Dear colleague,

The transmission dips of three Gaussian-apodised silicon sidewall gratings, cut to different lengths, determine both the peak coupling and the width of the apodisation. The link is an area theorem: at the Bragg wavelength a lossless, unchirped grating responds to the integral of its coupling profile. Below I state the problem, derive the theorem, invert the data and carry the errors through.

\section*{The problem}

The three gratings share one profile, centred at $z=0$ and cut off at the ends,
\begin{equation}
\kappa(z)=\kappa_0\,e^{-z^2/w^2}\quad (|z|\le L_j/2),\qquad \kappa(z)=0\ \text{elsewhere},
\label{profile}
\end{equation}
with the same unknown $\kappa_0>0$ and $w>0$. They differ in the length $L_j$. The extinction is $A_j=-10\log_{10}T_j$, where $T_j$ is the smallest power transmission in the wavelength scan, after division by the transmission of a waveguide without grating. The following values are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
Grating $j$ & $L_j$ ($\mu$m) & $A_j$ (dB)\\
\hline
1 & 80 & 6.6\\
2 & 200 & 12.2\\
3 & 120 & 9.7\\
\hline
\end{tabular}
\end{center}

Each extinction has an independent standard error $\sigma_A$ of 0.1 dB, rounding included; the lengths are taken as known. Find $\kappa_0$ and $w$ from gratings 1 and 2, give their standard errors, and test the result on grating 3.

\section*{From the profile to the dip}

I use the time factor $e^{-i\omega t}$ and write the guided field as $a(z)e^{i\pi z/\Lambda}+b(z)e^{-i\pi z/\Lambda}$, with period $\Lambda$ and power-normalised amplitudes. The detuning is $\delta=\beta-\pi/\Lambda$, where $\beta$ is the propagation constant. The premises are one forward and one backward mode, no loss, a $\delta$ that is the same at every $z$ (no chirp), and a real $\kappa(z)\ge 0$ that does not vary over the scan. The coupled-mode equations are then
\begin{equation}
\frac{da}{dz}=i\delta a+i\kappa b,\qquad \frac{db}{dz}=-i\delta b-i\kappa a .
\label{cmt}
\end{equation}
Light enters at $z=-L/2$, and nothing enters from the far end, so $b(L/2)=0$.

Equations (\ref{cmt}) keep $|a|^2-|b|^2$ constant. Its value is $|a(L/2)|^2$, which is positive, since $a(L/2)=0$ would make the whole solution vanish. Hence $a\ne0$ everywhere, and the ratio $r=b/a$ exists with $|r|<1$. It obeys
\begin{equation}
\frac{dr}{dz}=-2i\delta r-i\kappa\,(1+r^2),\qquad r(L/2)=0 .
\label{riccati}
\end{equation}
At the Bragg wavelength $\delta=0$. Put $r=i\rho$ with real $\rho$. Then $d\rho/dz=-\kappa(1-\rho^2)$, or $d(\operatorname{artanh}\rho)/dz=-\kappa$, and integration from the far end to the input gives
\begin{equation}
R(\delta=0)=\tanh^2 S,\qquad S=\int_{-L/2}^{L/2}\kappa(z)\,dz .
\label{area}
\end{equation}
The shape of $\kappa$ has dropped out; its area remains.

We must also show that the deepest point of the scan is the Bragg point. For any $\delta$, equation (\ref{riccati}) gives, wherever $r\ne0$,
\begin{equation}
\frac{d}{dz}\operatorname{artanh}|r|=-\kappa\,\frac{\operatorname{Im}r}{|r|}\ \ge\ -\kappa .
\end{equation}
Integrate from the input to the first zero of $r$, which exists because $r(L/2)=0$. The result is $\operatorname{artanh}|r(-L/2)|\le S$, so no detuning reflects more than $\tanh^2S$. This step uses $\kappa\ge0$. The smallest transmission is therefore
\begin{equation}
T=1-\tanh^2S=\frac{1}{\cosh^2S},\qquad A=20\log_{10}\cosh S .
\label{dip}
\end{equation}

\section*{The inversion}

Equation (\ref{dip}) turns each extinction into an area,
\begin{equation}
S_j=\operatorname{arcosh}\!\left(10^{A_j/20}\right),
\end{equation}
which gives $S_1=$ 1.393 and $S_2=$ 2.082. For the profile (\ref{profile}) the area is
\begin{equation}
S_j=\sqrt{\pi}\,\kappa_0 w\,\operatorname{erf}(\xi_j),\qquad \xi_j=\frac{L_j}{2w}.
\label{gaussarea}
\end{equation}
One grating cannot separate the two unknowns: for every $w$ there is a $\kappa_0$ that reproduces its area. In the ratio of two areas $\kappa_0$ cancels:
\begin{equation}
\frac{S_1}{S_2}=\frac{\operatorname{erf}(L_1/2w)}{\operatorname{erf}(L_2/2w)} .
\label{ratio}
\end{equation}

To see that this has one solution, define
\begin{equation}
g(\xi)=\frac{d\ln\operatorname{erf}\xi}{d\ln\xi}
=\frac{2\xi e^{-\xi^2}}{\sqrt{\pi}\operatorname{erf}\xi}
=\left[\int_0^1 e^{\xi^2(1-s^2)}\,ds\right]^{-1}.
\label{g}
\end{equation}
The last form follows from writing the error function as an integral over $t=\xi s$. Its integrand grows with $\xi$ for $0\le s<1$, so $g$ falls strictly from 1 at $\xi=0$ towards 0. Write $g_j=g(\xi_j)$. The logarithm of the right side of (\ref{ratio}) has the derivative $g_2-g_1$ with respect to $\ln w$, which is negative because $L_1<L_2$. The right side thus falls from 1 at $w\to0$ to $L_1/L_2$ at $w\to\infty$, and there is exactly one solution if
\begin{equation}
\frac{L_1}{L_2}<\frac{S_1}{S_2}<1 .
\end{equation}
Here the measured ratio is 0.6691 and the lower bound is 0.40, so the condition is met. Solving (\ref{ratio}) numerically, and then (\ref{gaussarea}) for $\kappa_0$, gives
\begin{center}
$w=$ 59.6 $\mu$m,\qquad $\kappa_0=$ 200.6 cm$^{-1}$.
\end{center}

\section*{How the errors carry through}

All errors below are propagated to first order. From (\ref{dip}), $dA/dS=(20/\ln10)\tanh S$. A reading error $\delta A_j$ therefore changes the logarithm of the area by
\begin{equation}
\delta\ln S_j=t_j\,\delta A_j,\qquad t_j=\frac{\ln 10}{20\,S_j\tanh S_j},
\label{t}
\end{equation}
with $A_j$ in dB. Equation (\ref{gaussarea}) gives
\begin{equation}
\delta\ln S_j=\delta\ln\kappa_0+(1-g_j)\,\delta\ln w .
\end{equation}
The two equations for $j=1,2$ have the solution
\begin{equation}
\delta\ln w=\frac{\delta\ln S_2-\delta\ln S_1}{g_1-g_2},\qquad
\delta\ln\kappa_0=\frac{(1-g_2)\,\delta\ln S_1-(1-g_1)\,\delta\ln S_2}{g_1-g_2}.
\label{prop}
\end{equation}

With $e_j=t_j\sigma_A$ and independent readings, the relative standard errors are
\begin{equation}
\frac{\sigma_w}{w}=\frac{\sqrt{e_1^2+e_2^2}}{g_1-g_2},\qquad
\frac{\sigma_{\kappa_0}}{\kappa_0}=\frac{\sqrt{(1-g_2)^2e_1^2+(1-g_1)^2e_2^2}}{g_1-g_2}.
\end{equation}
At the solution $g_1=$ 0.734 and $g_2=$ 0.116. The standard errors are 1.1 $\mu$m for $w$ and 2.7 cm$^{-1}$ for $\kappa_0$, or 1.8\% and 1.4\%.

These errors are not independent. The product of the two expressions in (\ref{prop}) averages to
\begin{equation}
\langle\delta\ln w\,\delta\ln\kappa_0\rangle=-\frac{(1-g_2)e_1^2+(1-g_1)e_2^2}{(g_1-g_2)^2},
\end{equation}
a correlation coefficient of $-$0.93. A width that comes out too large tends to go with a coupling that comes out too small. The area of the uncut Gaussian, $P=\sqrt{\pi}\,\kappa_0w$, profits from this, because adding the expressions in (\ref{prop}) gives
\begin{equation}
\delta\ln P=\frac{g_1\,\delta\ln S_2-g_2\,\delta\ln S_1}{g_1-g_2}.
\end{equation}
Its value is 2.12, with a relative standard error of 0.70\%, smaller than that of either factor.

\section*{The third grating}

The inferred parameters predict $S_3=P\operatorname{erf}(L_3/2w)$ and hence an extinction of 9.78 dB. Inserting (\ref{prop}) into $\delta\ln S_3=\delta\ln\kappa_0+(1-g_3)\,\delta\ln w$ gives
\begin{equation}
\delta\ln S_3=\frac{(g_3-g_2)\,\delta\ln S_1+(g_1-g_3)\,\delta\ln S_2}{g_1-g_2}.
\label{third}
\end{equation}
The two weights are positive and add up to 1, since $L_1<L_3<L_2$. Division by $t_3$, which is (\ref{t}) at the predicted area, turns this into a standard error of 0.09 dB for the prediction. Together with the reading error, the difference between reading and prediction has a standard error of 0.13 dB. The actual difference is 0.08 dB in magnitude, within one standard error, so the third reading is consistent with the Gaussian model.

The width $w$ is varied along the horizontal axis, and each curve gives the $\kappa_0$ that reproduces the measured extinction of one grating, with the lengths fixed at $L_1=$ 80 $\mu$m, $L_2=$ 200 $\mu$m and $L_3=$ 120 $\mu$m. The curves of gratings 1 and 2 cross at the inferred $w=$ 59.6 $\mu$m and $\kappa_0=$ 200.6 cm$^{-1}$. The curve of grating 3, which was not used in the inversion, passes close to this crossing.

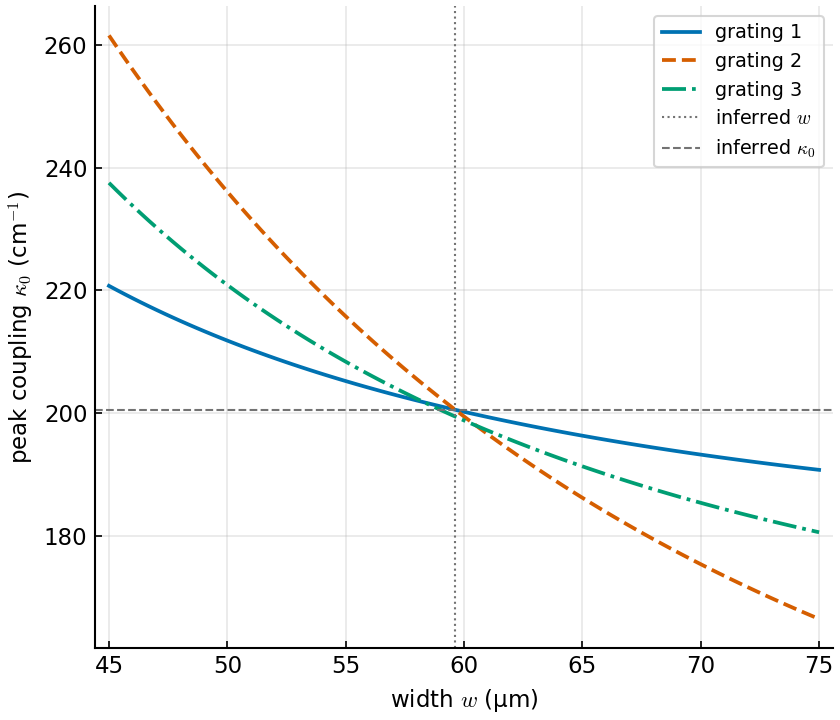

\section*{What this means for your measurement}

\textbf{A common offset.} Suppose that an error in the reference waveguide raises all three extinctions by the same $c$. By (\ref{prop}),
\begin{equation}
\delta\ln w=-c\,\frac{t_1-t_2}{g_1-g_2},\qquad
\delta\ln\kappa_0=c\,\frac{(1-g_2)t_1-(1-g_1)t_2}{g_1-g_2}.
\end{equation}
For an assumed $c$ of 0.2 dB the inferred width falls by 1.2\% and the coupling rises by 2.2\%. The prediction for grating 3 moves along with its reading: their difference changes by 0.033 dB, less than the error of a single reading. The third grating therefore does not replace a check of the reference.

\textbf{Transmission or reflection.} From (\ref{area}), an error $\sigma_R$ in the reflectivity gives an area error
\begin{equation}
\sigma_S=\frac{\cosh^2S}{2\tanh S}\,\sigma_R ,
\end{equation}
which grows as $e^{2S}/8$ for large $S$. The extinction gives $\sigma_S=(\ln10/20)\,\sigma_A/\tanh S$, which tends to a constant. For grating 2 and an assumed $\sigma_R$ of 0.01, the reflectivity yields an area error of 0.086, against 0.012 from the extinction. With these errors the transmission dip is the better source.

\textbf{Where to spend time.} Grating 1 supplies 73\% of the variance of $\ln w$ and 97\% of that of $\ln\kappa_0$. If you average four independent readings of it, $e_1$ is halved, and the standard error of $w$ drops from 1.06 to 0.71 $\mu$m. That of $\kappa_0$ drops from 2.72 to 1.43 cm$^{-1}$. The shortest grating is the one to measure again.